# Peel equilibrium of a stuck beam under tension

## Statement and conventions

A beam is clamped at height $h$ above a flat substrate and adheres to the substrate farther along. Between the clamp and the contact line lies a free segment of horizontal length $s$. All energies, forces and stiffnesses are taken per unit width of the beam:

- $D$ is the bending stiffness, so a curvature $w''$ stores the energy $\tfrac12 D w''^2$ per unit length.
- $T>0$ is the tension, which keeps its value when the beam deflects or peels.
- $W$ is the adhesion energy, the work per unit area needed to separate beam and substrate.
- $w(x)$ is the height of the beam above its bonded position, and a prime means $d/dx$.

The tension and the stiffness define an inverse length and a pure number,

$$k=\sqrt{T/D},\qquad u=ks=s\sqrt{T/D}.$$

With the abbreviation $t=\tanh(u/2)$, the contact line is in equilibrium when

$$W=\tfrac12 DK^2,\qquad K=\frac{h}{s^2}\,\frac{u^2\,t}{u-2t}. \tag{1}$$

Here $K$ is the curvature of the free segment at the contact line. The two limits are

$$W\to\frac{18Dh^2}{s^4}\quad(u\to0),\qquad W\to\frac{Th^2}{2s^2}\quad(u\to\infty). \tag{2}$$

The first is the bending limit, the second the tension limit.

The plot below shows the equilibrium (1) and its two limits, with $W$ scaled by $Dh^2/s^4$ so that the curves hold for any fixed $D$, $T$ and $h$. The full result lies above both limits, so either limit alone gives too small a $W$ for a given $s$. Where the limits cross, at $u=6$, the full result is 2.2 times their common value.

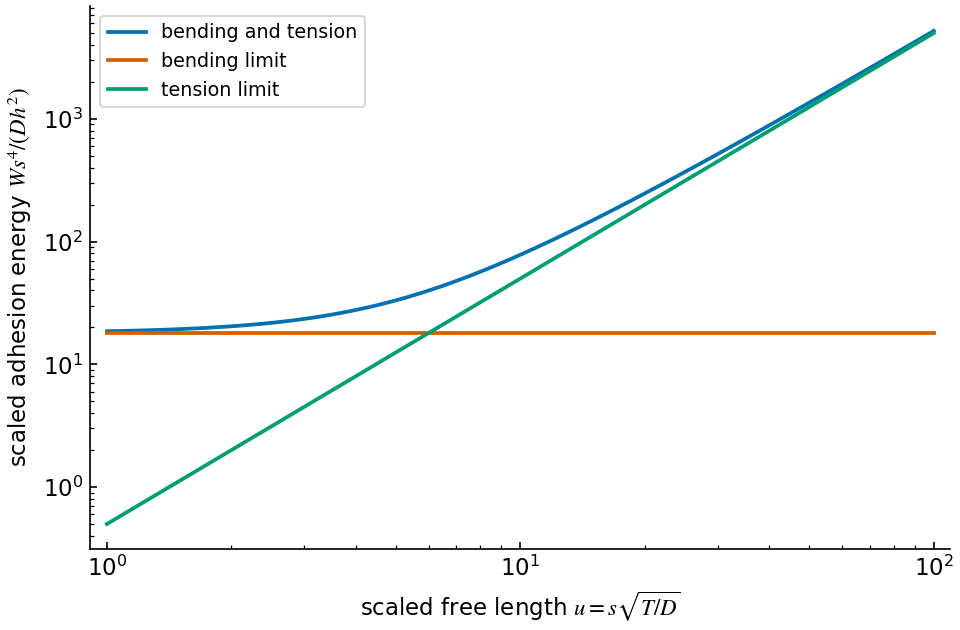

Both derivations start from the energy of the free segment. A beam element with small slope $w'$ is longer than its horizontal projection $dx$ by $\tfrac12 w'^2dx$. Drawing in this extra length against the tension costs $\tfrac12 Tw'^2dx$. The energy is therefore

$$U=\int\left(\tfrac12 Dw''^2+\tfrac12 Tw'^2\right)dx. \tag{3}$$

Route A works locally: it moves the contact line and then solves for the beam shape. Route B works globally: it finds the stored energy from a sum over modes and differentiates it with respect to $s$.

## Route A: moving the contact line

### The condition at the contact line

Let the beam be bonded for $x<c$ and free for $c<x<X$, with the clamp at the fixed position $X$. Then $s=X-c$. Up to a constant, the total energy is

$$\Pi=\int_c^X\left(\tfrac12 Dw''^2+\tfrac12 Tw'^2\right)dx-Wc,$$

because an increase of $c$ bonds more area. The bonded part is flat, so a finite bending energy requires height and slope to be continuous at its edge:

$$w(c)=0,\qquad w'(c)=0.$$

The curvature may jump there, from zero on the bonded side to $K=w''(c)$ on the free side.

Now shift the contact line by $\delta c$ and the shape by $\delta w(x)$. The height and slope must vanish at the new contact line as well. To first order this means

$$\delta w(c)=-w'(c)\,\delta c=0,\qquad \delta w'(c)=-w''(c)\,\delta c=-K\,\delta c.$$

At the clamp, $\delta w$ and $\delta w'$ are zero. The change of the total energy has three parts:

$$\delta\Pi=-\tfrac12DK^2\,\delta c+\int_c^X\left(Dw''\delta w''+Tw'\delta w'\right)dx-W\,\delta c.$$

The first part comes from the moved lower limit, where the tension term vanishes with the slope. Two integrations by parts turn the integral into

$$\Big[Dw''\delta w'+(Tw'-Dw''')\delta w\Big]_c^X+\int_c^X\left(Dw''''-Tw''\right)\delta w\,dx.$$

The bracket vanishes at $X$. At $c$ its second term vanishes too, and the first contributes

$$-DK\,(-K\,\delta c)=DK^2\,\delta c.$$

For arbitrary $\delta w$ inside the segment, equilibrium demands

$$Dw''''-Tw''=0. \tag{4}$$

What remains is

$$\delta\Pi=\left(\tfrac12DK^2-W\right)\delta c.$$

This vanishes for either sign of $\delta c$ when $W=\tfrac12DK^2$, which is the first half of (1).

### The shape and its curvature

Put the origin at the contact line, so that the clamp is at $x=s$. The boundary conditions are

$$w(0)=0,\quad w'(0)=0,\quad w(s)=h,\quad w'(s)=0.$$

Equation (4) says that $w''$ obeys $(w'')''=k^2w''$. Its general solution contains $\cosh$ and $\sinh$ of $k(x-s/2)$, and the slope is one integration further. The slope vanishes at both ends. This removes its part that is odd about the midpoint: such a part has the form $b\sinh k(x-s/2)$, and the end condition forces $b=0$. The even part that vanishes at the ends is

$$w'(x)=\theta\left[1-\frac{\cosh k(x-s/2)}{\cosh(u/2)}\right]. \tag{5}$$

Integration from the contact line gives

$$w(x)=\theta\left[x-\frac{\sinh k(x-s/2)+\sinh(u/2)}{k\cosh(u/2)}\right].$$

The remaining condition $w(s)=h$ reads $\theta(s-2t/k)=h$, hence

$$\theta=\frac hs\,\frac{u}{u-2t}. \tag{6}$$

The denominator is positive for $u>0$, because $\tanh(u/2)<u/2$. The slope (5) is then positive between the ends, so the free segment does not touch the substrate again.

Differentiating (5) and setting $x=0$ yields

$$K=\theta k\,t=\frac{h}{s^2}\frac{u^2t}{u-2t}.$$

This is the second half of (1). With $T=Dk^2$ the equilibrium can also be written as

$$W=\tfrac12T\theta^2\tanh^2(u/2).$$

### The limits from the curvature

For small $u$, the expansion $t=u/2-u^3/24+\dots$ gives $u-2t=u^3/12+\dots$. The curvature becomes

$$K\to\frac{h}{s^2}\,\frac{u^2\,(u/2)}{u^3/12}=\frac{6h}{s^2}.$$

Squaring and multiplying by $D/2$ gives $18Dh^2/s^4$. For large $u$, $t\to1$ and $K\to hu/s^2$. Then $W\to Dh^2u^2/(2s^4)$, which equals $Th^2/(2s^2)$ because $Du^2=Ts^2$.

## Route B: compliance from a sum over modes

### The energy at fixed length

Hold $s$ fixed and describe the segment by its slope $\varphi=w'$. The slope vanishes at both ends, and its integral is the height difference:

$$\varphi(0)=\varphi(s)=0,\qquad\int_0^s\varphi\,dx=h.$$

Expand the slope in sines,

$$\varphi(x)=\sum_{n=1}^{\infty}c_n\sin\frac{n\pi x}{s}.$$

Orthogonality of the sines, and of the cosines in $\varphi'$, makes the energy (3) a sum of squares:

$$U=\frac s4\sum_nA_nc_n^2,\qquad A_n=T+D\frac{n^2\pi^2}{s^2}.$$

The integral of $\sin(n\pi x/s)$ is $2s/(n\pi)$ for odd $n$ and zero for even $n$. The height constraint is therefore

$$\sum_{n\ \mathrm{odd}}\frac{2s}{n\pi}c_n=h.$$

Introduce a Lagrange multiplier $f$ for the constraint. Stationarity gives $c_n=0$ for even $n$, and for odd $n$

$$\frac s2A_nc_n=f\,\frac{2s}{n\pi}\quad\Longrightarrow\quad c_n=\frac{4f}{n\pi A_n}.$$

All $A_n$ are positive, so this stationary state is the minimum. Inserting it into the constraint yields $h=fC$ with the compliance

$$C=\frac{8s}{\pi^2}\sum_{n\ \mathrm{odd}}\frac1{n^2A_n}.$$

Multiplying each stationarity condition by $c_n$ and summing gives $2U=fh$. Hence

$$U(s)=\frac{h^2}{2C}. \tag{7}$$

Since $dU/dh=h/C=f$, the multiplier is the vertical force that holds the height difference.

### Summing the modes

With $A_n=T(1+n^2\pi^2/u^2)$, each term splits into partial fractions:

$$\frac1{n^2(1+n^2\pi^2/u^2)}=\frac1{n^2}-\frac{\pi^2}{n^2\pi^2+u^2}.$$

The first sum over odd $n$ is $\pi^2/8$. The second follows from Euler's product

$$\cosh\frac u2=\prod_{n\ \mathrm{odd}}\left(1+\frac{u^2}{n^2\pi^2}\right).$$

The derivative of its logarithm is

$$\frac12\tanh\frac u2=\sum_{n\ \mathrm{odd}}\frac{2u}{n^2\pi^2+u^2},$$

so the sum of $1/(n^2\pi^2+u^2)$ equals $t/(4u)$. Together,

$$C=\frac{8s}{\pi^2T}\left(\frac{\pi^2}8-\frac{\pi^2t}{4u}\right)=\frac sT\left(1-\frac{2t}{u}\right)=\frac{u-2t}{kT}. \tag{8}$$

### Releasing the contact line

If the free segment grows by $ds$, an area $ds$ per unit width separates and takes up the energy $W\,ds$. The total energy is $U(s)+Ws$ plus a constant. It is stationary when

$$W=-\frac{dU}{ds}=\frac{h^2}{2C^2}\frac{dC}{ds}.$$

The derivative acts at fixed $h$, $D$ and $T$, so $du/ds=k$. From (8),

$$\frac{dC}{ds}=\frac1T\left(1-\frac1{\cosh^2(u/2)}\right)=\frac{t^2}{T}.$$

Substituting $C$ and using $T=Dk^2$ leads to

$$W=\frac{Tk^2h^2t^2}{2(u-2t)^2}=\frac D2\left[\frac{h}{s^2}\frac{u^2t}{u-2t}\right]^2.$$

This is (1).

### The limits from the compliance

For small $u$, (8) gives $C\to s^3/(12D)$, with derivative $s^2/(4D)$. Then

$$W\to\frac{h^2}{2}\,\frac{144D^2}{s^6}\,\frac{s^2}{4D}=\frac{18Dh^2}{s^4}.$$

For large $u$, $C\to s/T$ and $dC/ds\to1/T$, so $W\to Th^2/(2s^2)$. Both limits in (2) are recovered.

## What each route assumes

The routes share these premises:

- Slopes are small, and the beam bends linearly without shear deformation.
- $D$ and $T$ are uniform, and $T$ stays fixed during deflection and peeling.
- The clamp and the substrate are rigid. The clamp holds the slope at zero.
- Adhesion acts in the bonded area and exerts no force across the open gap.
- Peeling is quasi-static and reversible, with the same $W$ for opening and closing.

**Route A** also assumes that the free segment is smooth enough for the fourth derivative in (4). It uses continuity of height and slope at the contact line and allows the curvature to jump. Its energy balance concerns a first-order shift of that line, so the total stored energy is never evaluated.

**Route B** also assumes that, for each $s$, the segment takes the shape of least energy. It uses the completeness of the sine series for slopes that vanish at both ends and have finite bending energy. Its energy balance needs $U$ as a differentiable function of $s$, which (7) and (8) supply.

## Solving for the free length

Dividing the numerator and denominator of $K$ by $t$ turns (1) into an equation for $u$:

$$u\coth\frac u2=2+\beta,\qquad\beta=\frac{hT}{\sqrt{2WD}}. \tag{9}$$

The derivative of the left side is

$$\frac{d}{du}\left(u\coth\frac u2\right)=\frac{\sinh u-u}{\cosh u-1}>0\qquad(u>0).$$

The left side rises from 2 without bound, so each $\beta>0$ gives one solution. The released energy $-dU/ds$ falls as $s$ grows, which makes the second derivative of $U+Ws$ positive. The equilibrium is a minimum of the total energy and is stable.

When $\coth(u/2)$ is replaced by its large-$u$ limit 1, (9) gives

$$s=h\sqrt{\frac T{2W}}+2\sqrt{\frac DT}. \tag{10}$$

The second term is the extra length caused by bending near the two ends of the segment.

For reading $W$ from a measured $s$, the logarithmic sensitivity at fixed $h$, $D$ and $T$ is

$$\frac{d\ln W}{d\ln s}=-\frac{2u(\sinh u-u)}{(\cosh u-1)\left(u\coth(u/2)-2\right)}. \tag{11}$$

It tends to $-4$ in the bending limit and to $-2$ in the tension limit, as (2) requires.

## A model nitride bridge

Take a model of a stoichiometric silicon nitride bridge with thickness $b=$ 100 nm and axial tensile stress $\sigma=$ 1 GPa. The remaining parameters are assumed:

- plane-strain modulus $E'=$ 260 GPa,
- height $h=$ 200 nm,
- adhesion energy $W=$ 0.01 J/m²,
- bridge length $L=$ 50 µm between the clamps.

The results below belong to this model. For a wide, uniform strip,

$$D=\frac{E'b^3}{12},\qquad T=\sigma b.$$

This gives $D=$ 2.17 × 10⁻¹¹ N m and $T=$ 100 N/m. The bending length $\sqrt{D/T}$ is 0.465 µm. Equation (9) has $\beta=$ 30.4 and the solution $u=$ 32.4, so the free length is

$s=$ 15.1 µm.

Equation (10) reproduces this length to within one part in a million. Its bending term contributes 0.931 µm.

A bridge stuck in the middle has two such segments, one at each clamp. At fixed $T$ they are independent, so the bonded length is $L-2s=$ 19.9 µm. A bridge shorter than $2s=$ 30.1 µm has no symmetric equilibrium with a flat bonded part, because the free segments would be shorter than (9) requires and the released energy would exceed $W$.

Suppose now that this $s$ is the reading and $W$ is to be found. The three formulas return:

| Formula | $W$ in J/m² |
|---|---|
| Bending and tension, (1) | 0.0100 |
| Bending limit, $18Dh^2/s^4$ | 3.02 × 10⁻⁴ |
| Tension limit, $Th^2/(2s^2)$ | 0.00880 |

The bending limit returns less than a tenth of the model's $W$. The tension limit is closer but also too low. By (11), the sensitivity is −2.13: a small relative error in $s$ enters $W$ multiplied by this factor.

The fixed-tension premise can be checked with the same solution. If the ends of the free segment keep their horizontal separation, the deflection adds the mean axial strain

$$\bar\varepsilon=\frac1{2s}\int_0^sw'^2dx.$$

With the slope from (5) and (6), the corresponding change of tension relative to $T$ is $E'b\bar\varepsilon/T=$ 0.0236. In this model the added tension is thus below one twentieth of the fixed tension.